Dear colleague,

An expectation value taken with an approximate wave function has an error of first order in the error of that function, and one added term reduces the error to second order. This is the stationary principle of Delves. I derive it for you twice, once with a Lagrange multiplier and once by differentiating a variational energy. I then apply it to $\langle r^2\rangle$ of a hydrogen atom described by a single Gaussian, and set out what each derivation assumes.

## Premises and statement

Let $H$ be a self-adjoint Hamiltonian and $\psi$ a normalised eigenfunction whose eigenvalue $E_0$ is nondegenerate and isolated from the rest of the spectrum. Let $W$ be the Hermitian operator of the quantity you want, with $W\psi$ square integrable, and let $W_0=\langle\psi|W|\psi\rangle$. Brackets are antilinear in their left entry. I abbreviate $A=H-E_0$ and $B=W-W_0$, so that

$$A\psi=0,\qquad \langle\psi|B|\psi\rangle=0. \tag{1}$$

The response function $\chi_0$ is defined by

$$A\chi_0=-B\psi,\qquad \langle\psi|\chi_0\rangle=0. \tag{2}$$

Suppose you have a normalised approximation $\phi$ to $\psi$ and an approximation $\chi$ to $\chi_0$, the latter with no condition on its normalisation. The Delves functional is

$$W_D=\langle\phi|W|\phi\rangle+2\,\mathrm{Re}\langle\chi|H-E|\phi\rangle,\qquad E=\langle\phi|H|\phi\rangle. \tag{3}$$

I choose the phase of $\psi$ so that $\langle\psi|\phi\rangle$ is real and not negative, and write the two errors as

$$\delta=\phi-\psi,\qquad \eta=\chi-\chi_0.$$

Since $H$ and $W$ may be unbounded, I measure these errors in a norm $\|x\|$ for which

$$|\langle x|y\rangle|\le\|x\|\|y\|,\quad |\langle x|A|y\rangle|\le C_A\|x\|\|y\|,\quad |\langle x|B|y\rangle|\le C_B\|x\|\|y\| \tag{4}$$

with fixed constants $C_A$ and $C_B$. The functions of finite norm are assumed to be dense and to include $\psi$, $\chi_0$, $\phi$ and $\chi$. A term is of order $n$ if it is bounded by a constant times a product of $n$ factors, each of them $\|\delta\|$ or $\|\eta\|$.

**The principle states that $W_D-W_0$ is of second order, whereas $\langle\phi|W|\phi\rangle-W_0$ is of first order.**

Two properties follow from (3) at once. If $\phi=\psi$, then $(H-E)\phi=0$ and $W_D=W_0$ whatever $\chi$ is. And because $\langle\phi|H-E|\phi\rangle=0$, adding a multiple of $\phi$ to $\chi$ leaves $W_D$ unchanged.

## First derivation: a Lagrange multiplier

**The error to be removed.** Since $\phi$ is normalised, the error of the plain expectation value is $\langle\phi|B|\phi\rangle$. Inserting $\phi=\psi+\delta$ and using (1) gives

$$\langle\phi|W|\phi\rangle-W_0=2\,\mathrm{Re}\langle B\psi|\delta\rangle+\langle\delta|B|\delta\rangle. \tag{5}$$

Normalisation allows $\delta$ to point, to first order, along any direction orthogonal to $\psi$. The vector $B\psi$ is itself orthogonal to $\psi$, so the linear term in (5) is nonzero for some direction unless $B\psi=0$. The plain value therefore has a first-order error unless $\psi$ is also an eigenfunction of $W$.

The same expansion for the energy has no linear term, because $A\psi=0$:

$$E-E_0=\langle\phi|A|\phi\rangle=\langle\delta|A|\delta\rangle. \tag{6}$$

**The constraint.** The number $W_0$ is the value of $\langle\phi|W|\phi\rangle$ at a point where the constraint $(H-E)\phi=0$ holds. This constraint is an equation between functions, so its Lagrange multiplier is a function. Call the multiplier $\chi$ and leave it free for the moment. Adding the bracket of the multiplier with the constraint, together with its complex conjugate, produces the real Lagrangian (3).

The residual of the Schrödinger equation is

$$(H-E)\phi=A\phi-(E-E_0)\phi=A\delta-\langle\delta|A|\delta\rangle\,\phi,$$

where the last step uses (1) and (6). The added term in (3) is therefore

$$2\,\mathrm{Re}\langle\chi|H-E|\phi\rangle=2\,\mathrm{Re}\langle\chi|A|\delta\rangle-2\langle\delta|A|\delta\rangle\,\mathrm{Re}\langle\chi|\phi\rangle.$$

I add this to (5) and let the Hermitian operator $A$ act to the left:

$$W_D-W_0=2\,\mathrm{Re}\langle A\chi+B\psi|\delta\rangle+\langle\delta|B|\delta\rangle-2\langle\delta|A|\delta\rangle\,\mathrm{Re}\langle\chi|\phi\rangle. \tag{7}$$

**The multiplier.** At fixed $\chi$, the part of (7) linear in $\delta$ is its first term. Stationarity requires that term to vanish for every direction $u$ orthogonal to $\psi$. Applying the requirement to both $u$ and $iu$ removes the real-part sign, so $A\chi+B\psi$ must be orthogonal to every such $u$. By (1) it is also orthogonal to $\psi$. Hence it vanishes, and the multiplier that makes the Lagrangian stationary obeys the response equation in (2).

That equation has a solution. Let $\Delta>0$ be the distance from $E_0$ to the rest of the spectrum. By the spectral theorem, $A$ has an inverse on the space orthogonal to $\psi$, bounded by $1/\Delta$ in the ordinary Hilbert-space norm. Since $B\psi$ lies in that space, $\chi_0=-A^{-1}B\psi$ exists and is the unique solution orthogonal to $\psi$.

**The remainder.** For an approximate multiplier $\chi=\chi_0+\eta$, equation (2) gives $A\chi+B\psi=A\eta$. Equation (7) becomes the identity

$$W_D-W_0=\underbrace{\langle\delta|B|\delta\rangle}_{T_1}+\underbrace{2\,\mathrm{Re}\langle\eta|A|\delta\rangle}_{T_2}\;\underbrace{-\,2\langle\delta|A|\delta\rangle\,\mathrm{Re}\langle\chi|\phi\rangle}_{T_3}, \tag{8}$$

in which no term has been dropped. The terms $T_1$ and $T_2$ are of second order. The term $T_3$ is of third order, because $\langle\chi_0|\psi\rangle=0$ makes

$$\langle\chi|\phi\rangle=\langle\chi_0|\delta\rangle+\langle\eta|\phi\rangle$$

a quantity of first order. With (4) and the normalisation of $\phi$,

$$|W_D-W_0|\le C_B\|\delta\|^2+2C_A\|\eta\|\|\delta\|+2C_A\|\delta\|^2\big(\|\chi_0\|\|\delta\|+\|\eta\|\big). \tag{9}$$

This proves the principle. Every term on the right contains $\|\delta\|$, so an error in $\chi$ affects your result through its product with the error in $\phi$.

## Second derivation: the slope of a variational energy

This derivation uses none of equations (5) to (9). I add the observable to the Hamiltonian with a real strength $\lambda$ and form the Rayleigh quotient of the perturbed system:

$$H_\lambda=H+\lambda W,\qquad R_\lambda[x]=\frac{\langle x|H_\lambda|x\rangle}{\langle x|x\rangle}.$$

I assume that, for $\lambda$ in an interval containing zero, possibly as an end point, $H_\lambda$ has a normalised eigenfunction $\psi_\lambda$ with eigenvalue $E_\lambda$. These are to reduce to $\psi$ and $E_0$ at $\lambda=0$ and to be differentiable there, $\psi_\lambda$ in the norm of (4). In this section a prime denotes the derivative at $\lambda=0$.

**The slope of the eigenvalue.** Differentiating $(H_\lambda-E_\lambda)\psi_\lambda=0$ gives

$$A\psi'=-(W-E')\psi.$$

The bracket of the left side with $\psi$ vanishes, so $E'=W_0$, which is the Hellmann–Feynman theorem. Normalisation gives $\mathrm{Re}\langle\psi|\psi'\rangle=0$, and multiplying $\psi_\lambda$ by $e^{i\theta\lambda}$ with a suitable real $\theta$ removes the imaginary part. Thus $\psi'$ satisfies both conditions in (2). Two solutions of (2) would differ by an eigenfunction at $E_0$ orthogonal to $\psi$, which nondegeneracy excludes. Therefore

$$E'=W_0,\qquad \psi'=\chi_0. \tag{10}$$

**The slope of the trial energy.** Take $\phi+\lambda\chi$ as a trial function for $H_\lambda$. Expanding numerator and denominator gives

$$R_\lambda[\phi+\lambda\chi]=\frac{E+\lambda\big(\langle\phi|W|\phi\rangle+2\,\mathrm{Re}\langle\chi|H|\phi\rangle\big)+O(\lambda^2)}{1+2\lambda\,\mathrm{Re}\langle\chi|\phi\rangle+O(\lambda^2)}.$$

The denominator contributes $-2E\,\mathrm{Re}\langle\chi|\phi\rangle$ to the slope, so

$$\frac{d}{d\lambda}R_\lambda[\phi+\lambda\chi]\Big|_{\lambda=0}=W_D. \tag{11}$$

The Delves functional is thus the slope of a trial energy, just as $W_0$ is the slope of the eigenvalue. By (4), a change of the trial function that vanishes faster than $\lambda$ does not alter this slope. Neither does a constant factor in the trial function, which cancels from the quotient.

**Stationarity at each strength.** Displace the eigenfunction by $tw$, where $t$ is real and $w$ is any function of finite norm. The operator $H_\lambda-E_\lambda$ annihilates $\psi_\lambda$ on either side of a bracket, which leaves

$$R_\lambda[\psi_\lambda+tw]=E_\lambda+t^2\,\frac{\langle w|H_\lambda-E_\lambda|w\rangle}{\langle\psi_\lambda+tw|\psi_\lambda+tw\rangle}. \tag{12}$$

This is the stationarity of the Rayleigh quotient. It contains the $2n+1$ theorem: a displacement of order $\lambda^{n+1}$ changes the energy at order $\lambda^{2n+2}$, so a wave function correct through order $n$ gives an energy correct through order $2n+1$.

**Differentiating the stationarity.** Equation (12) has no term linear in $t$ at any $\lambda$ of the interval, so its derivative with respect to $\lambda$ has none either. To use this, I put $w=u+\lambda v$ with fixed functions $u$ and $v$. By (10), the trial function is then $(\psi+tu)+\lambda(\chi_0+tv)$, up to terms that vanish faster than $\lambda$. Define

$$\phi_t=\frac{\psi+tu}{N},\qquad \chi_t=\frac{\chi_0+tv}{N},\qquad N^2=\langle\psi+tu|\psi+tu\rangle.$$

By (11), the slope of the left side of (12) is $W_D(t)$, the functional evaluated with $\phi_t$ and $\chi_t$.

On the right side the slope of $E_\lambda$ is $W_0$. The numerator of the fraction has the value $\langle u|A|u\rangle$ at $\lambda=0$ and, since $E'=W_0$, the slope

$$K=\langle u|B|u\rangle+2\,\mathrm{Re}\langle v|A|u\rangle. \tag{13}$$

The denominator has the value $N^2$ and the slope $2N^2\,\mathrm{Re}\langle\chi_t|\phi_t\rangle$. The quotient rule gives

$$W_D(t)-W_0=\frac{t^2}{N^2}\Big[K-2\langle u|A|u\rangle\,\mathrm{Re}\langle\chi_t|\phi_t\rangle\Big]. \tag{14}$$

As $t\to0$, $N$ tends to 1 and $\langle\chi_t|\phi_t\rangle$ tends to $\langle\chi_0|\psi\rangle=0$. Hence $W_D(t)-W_0=Kt^2+O(t^3)$ for every pair of error directions $u$ and $v$, which proves the principle a second time.

You can compare the two results by setting $u=\delta$, $v=\eta$ and $t=1$. Then $N=1$ and $K=T_1+T_2$, and (14) reproduces (8) term by term.

## Hydrogen from a single Gaussian

I take a nonrelativistic electron and a fixed point nucleus, and use atomic units, with lengths in bohr and energies in hartree:

$$H=-\tfrac12\nabla^2-\frac1r,\qquad W=r^2,\qquad \psi=\frac{e^{-r}}{\sqrt\pi},\qquad E_0=-\tfrac12.$$

The moments of this ground state are $\langle\psi|r^n|\psi\rangle=(n+2)!/2^{n+1}$, so $W_0=3$. A suitable norm is

$$\|x\|^2=\int\big(|x|^2+|\nabla x|^2+r^2|x|^2\big)\,d^3r.$$

It satisfies (4) by the Cauchy–Schwarz inequality, together with Hardy's inequality $\int|x|^2r^{-2}\,d^3r\le4\int|\nabla x|^2\,d^3r$ for the Coulomb term.

**The response function.** Substituting $\chi_0=f(r)\psi$ in (2) gives

$$-\frac12\frac{d^2f}{dr^2}+\Big(1-\frac1r\Big)\frac{df}{dr}=3-r^2.$$

For $f=c_3r^3+c_2r^2+c_0$ the left side is $3c_3r^2+(2c_2-6c_3)r-3c_2$. All three powers match when $c_3=-1/3$ and $c_2=-1$. Orthogonality to $\psi$ fixes $c_0=3+5/2$, so

$$f=\frac{11}{2}-r^2-\frac{r^3}{3}. \tag{15}$$

**The trial function.** Let $\phi=(2a/\pi)^{3/4}e^{-ar^2}$. Its moments are

$$m_n=\langle\phi|r^n|\phi\rangle=\frac{\Gamma\big(\frac{n+3}{2}\big)}{\Gamma\big(\frac32\big)(2a)^{n/2}},\qquad m_{n+2}=\frac{n+3}{4a}\,m_n.$$

Differentiation gives $H\phi=\varepsilon(r)\phi$ with $\varepsilon=3a-2a^2r^2-1/r$. Averaging $\varepsilon$ over $\phi^2$ gives

$$E=\frac{3a}{2}-2\sqrt{\frac{2a}{\pi}}.$$

I fix the exponent at the minimum of this energy, $a=8/(9\pi)$, where $E=-4/(3\pi)$, or −0.4244 hartree. At this exponent

$$m_{-1}=3a,\qquad m_1=\frac32,\qquad m_2=\frac{27\pi}{32},\qquad m_3=\frac{27\pi}{16}.$$

The overlap $\langle\psi|\phi\rangle$ is 0.9782. The plain value of $\langle r^2\rangle$ is $m_2$, or 2.651 bohr², which is 11.6 percent below $W_0$.

For a $\chi$ of the form polynomial times $\phi$, the correction in (3) is built from the numbers $g_n=\langle r^n\phi|H-E|\phi\rangle$. Since $\varepsilon-E=-2a^2(r^2-m_2)-(1/r-m_{-1})$, the recurrence for the moments gives

$$g_n=\Big(m_{-1}-\frac{na}{2}\Big)m_n-m_{n-1}. \tag{16}$$

At the chosen exponent, $g_0=g_2=0$ and $g_3=9/4-27\pi/32$. I now make four choices of $\chi$.

**(a) No correction.** The choice $\chi=0$ returns $m_2$. Because $g_0=g_2=0$, so does any multiple of $\partial\phi/\partial a=(m_2-r^2)\phi$. The reason is that $2\langle\partial\phi/\partial a|H-E|\phi\rangle$ equals $dE/da$, which vanishes at the minimum. By (11), if you add $\lambda r^2$ to the Hamiltonian, let the exponent readjust and differentiate the energy, you recover the plain value. To obtain a correction, $\chi$ must contain a change of shape that the Gaussian family lacks.

**(b) The response function itself.** With $\chi=\chi_0$, letting $H-E$ act to the left and using (2) gives

$$W_D=m_2-2\langle\psi|B|\phi\rangle-2(E-E_0)\langle\chi_0|\phi\rangle.$$

Radial quadrature gives −0.3050 for $\langle\psi|B|\phi\rangle$ and 0.8911 for $\langle\chi_0|\phi\rangle$.

**(c) The polynomial (15) times the Gaussian.** With $\chi=f\phi$, the constant and quadratic terms of $f$ contribute nothing, and

$$W_D=m_2-\frac23\,g_3=\frac{45\pi}{32}-\frac32. \tag{17}$$

**(d) A response built from the Gaussian alone.** Choices (b) and (c) borrow from the known solution. To do without it, take $\chi=b_2x_2+b_3x_3$ with $x_n=(r^n-m_n)\phi$, which is orthogonal to $\phi$. In the response equation replace $\psi$, $E_0$ and $W_0$ by $\phi$, $E$ and $m_2$, and project on $x_2$ and $x_3$:

$$\sum_{n=2}^{3}M_{kn}b_n=-(m_{k+2}-m_km_2)=-\frac{k\,m_k}{4a},\qquad k=2,3,$$

where $M_{kn}=\langle x_k|H-E|x_n\rangle$. For real polynomials $p(r)$ and $q(r)$, integration by parts gives

$$\langle p\phi|H-E|q\phi\rangle=\int\Big[\frac12\frac{dp}{dr}\frac{dq}{dr}+pq\,(\varepsilon-E)\Big]\phi^2\,d^3r,$$

and therefore

$$M_{kn}=\frac{kn}{2}\,m_{k+n-2}+g_{k+n}-m_kg_n-m_ng_k.$$

Solving the two equations gives $b_2$ = −0.5190 and $b_3$ = −0.3211, and the corrected value is $W_D=m_2+2b_3g_3$.

**The results.** The table lists $W_D$, its error and the three terms of (8), all in bohr². The terms are integrated separately from their definitions, and in each row their sum equals the error, up to rounding.

| Choice of $\chi$ | $W_D$ | $W_D-3$ | $T_1$ | $T_2$ | $T_3$ |
|---|---|---|---|---|---|
| (a) zero | 2.651 | -0.349 | 0.261 | -0.610 | 0 |
| (b) $\chi_0$ | 3.126 | 0.126 | 0.261 | 0 | -0.135 |
| (c) $f\phi$ | 2.918 | -0.082 | 0.261 | -0.179 | -0.164 |
| (d) projected | 2.908 | -0.092 | 0.261 | -0.353 | 0 |

In row (a), $\eta=-\chi_0$ does not shrink with $\delta$, and $T_2$ is the first-order term of (5). Each of the other three choices reduces the magnitude of the error. Choice (d), whose coefficients need no knowledge of $\psi$, reduces it by a factor of 3.8. Choice (b) has $\eta=0$ and yet a larger error than (c) or (d), because $T_1$ is positive and the negative terms offset it differently in the three rows.

**The order of the error.** To display the order, I shrink the error of the Gaussian continuously. In the functions $\phi_t$ and $\chi_t$ take $u=\phi-\psi$ and $v=fu$, so that $\chi_t=f\phi_t$. Then $t=1$ is row (c) and $t=0$ is the eigenfunction. Write $P(t)=\langle\phi_t|r^2|\phi_t\rangle$ for the plain value.

Equation (5) predicts that $(P-3)/t$ tends to $2\langle\psi|B|\phi\rangle$, which is −0.610 bohr². Equation (14) predicts that $(W_D-3)/t^2$ tends to $K$, the sum of $T_1$ and $T_2$ in row (c), which is 0.0815 bohr². Evaluating $P$ and the definition (3) directly gives the following values, in bohr².

| $t$ | $P-3$ | $(P-3)/t$ | $W_D-3$ | $(W_D-3)/t^2$ |
|---|---|---|---|---|
| 1 | −0.349 | −0.349 | −0.0821 | −0.0821 |
| 0.1 | −0.0586 | −0.586 | 5.57 × 10⁻⁴ | 0.0557 |
| 0.01 | −0.00608 | −0.608 | 7.88 × 10⁻⁶ | 0.0788 |
| 0.001 | −6.10 × 10⁻⁴ | −0.610 | 8.12 × 10⁻⁸ | 0.0812 |

Both ratios approach their predicted limits, so the plain error is linear in $t$ and the Delves error quadratic. At $t=1$ the third-order term $T_3$ outweighs $K$ and reverses the sign of the error. For the Gaussian itself you therefore need all three terms of (8).

How far along the path from the eigenfunction to the Gaussian do the leading orders describe the two errors? The figure shows $|P-3|$ and $|W_D-3|$ against $t$ on logarithmic axes, with $a=8/(9\pi)$ and $\chi_t=f\phi_t$, together with their limiting lines of slope 1 and 2. The plain error stays within a factor of 2 of its line throughout, whereas the Delves error falls away from $Kt^2$ and changes sign in the dip at $t$ = 0.35, where the two terms in the bracket of (14) cancel.

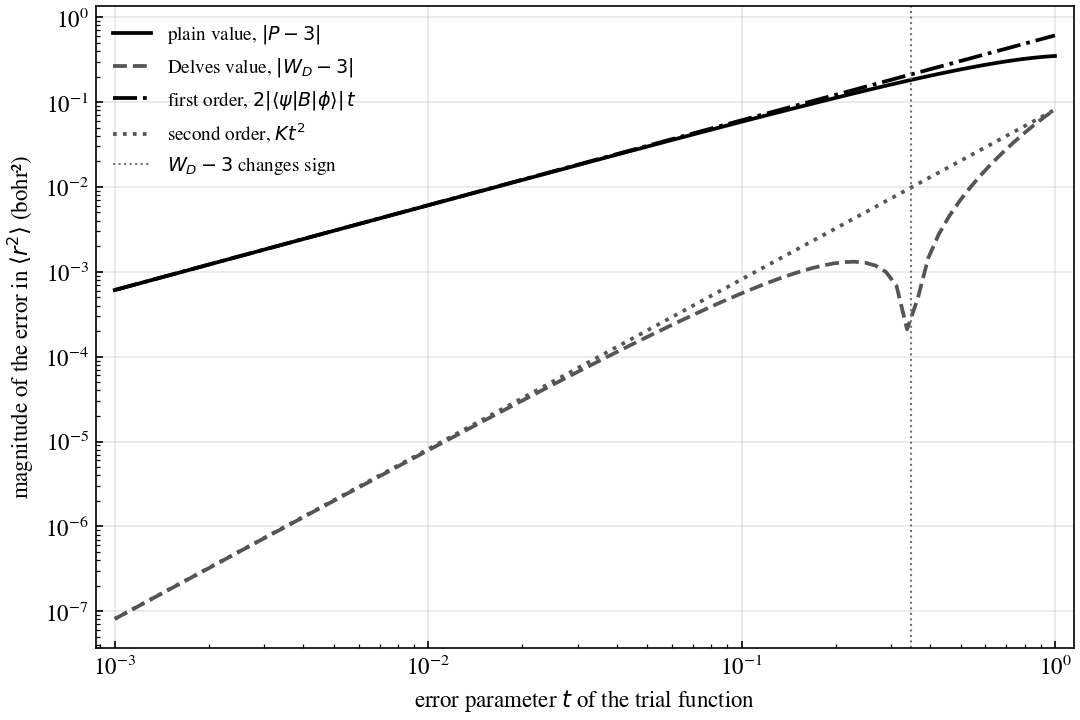

## What each route assumes

**Both routes** use a Hermitian $H$ and $W$, a normalised $\phi$, and errors that are small in a norm obeying (4). For $r^2$ in hydrogen the norm I chose weights the gradient of the error and its tail at large $r$, so the premise is stronger than an overlap close to 1. Both routes take $E$ to be the Rayleigh quotient of $\phi$. In the first this makes $E-E_0$ quadratic through (6), and in the second $E$ arises from the denominator of $R_\lambda$.

**The first route** assumes that $A\psi=0$ and that (2) has a solution of finite norm. It involves no perturbed Hamiltonian and no minimum property, so it applies to excited states as well as to the ground state. Isolation and nondegeneracy of $E_0$ served to establish the existence and uniqueness of $\chi_0$. If you can exhibit a solution of (2), as (15) does for hydrogen, then (8) and (9) follow without them. For an isolated degenerate level, the response equation is solvable if and only if $B\psi$ is orthogonal to the whole eigenspace. This means that $\psi$ must be an eigenvector of $W$ projected onto that eigenspace.

**The second route** assumes a family of eigenfunctions of $H+\lambda W$ that is differentiable at $\lambda=0$. It does not assume separately that (2) can be solved, because the derivative of the family supplies the solution. Its premise therefore implies the solvability that the first route needs. It uses the stationarity of the Rayleigh quotient and no minimum property, so it too covers excited states. In return for its premise it identifies $\chi_0$ as the first-order change of the wave function and $W_D$ as an energy derivative.

In the hydrogen example this premise needs a restriction. For $\lambda<0$, a wave packet of fixed shape moved out to a distance $L$ has an energy that falls without limit as $\lambda L^2$, so $H+\lambda r^2$ has no ground state. The second route must then be read with $\lambda\ge0$ and one-sided derivatives, whose existence it takes as given. The hydrogen results above do not depend on that premise, since (15) meets the conditions of the first route directly.

**Neither route makes $W_D$ an upper or lower bound.** For a ground state the trial energy lies at or above $E_\lambda$, but an inequality between two functions of $\lambda$ does not order their slopes. Indeed, whenever $(H-E)\phi\ne0$, scaling a $\chi$ that gives a nonzero correction makes (3) take any real value. In the first table, $W_D$ lies above $W_0$ for choice (b) and below it for choices (c) and (d). You must therefore allow for an error $W_D-W_0$ of either sign, with a magnitude limited by (9).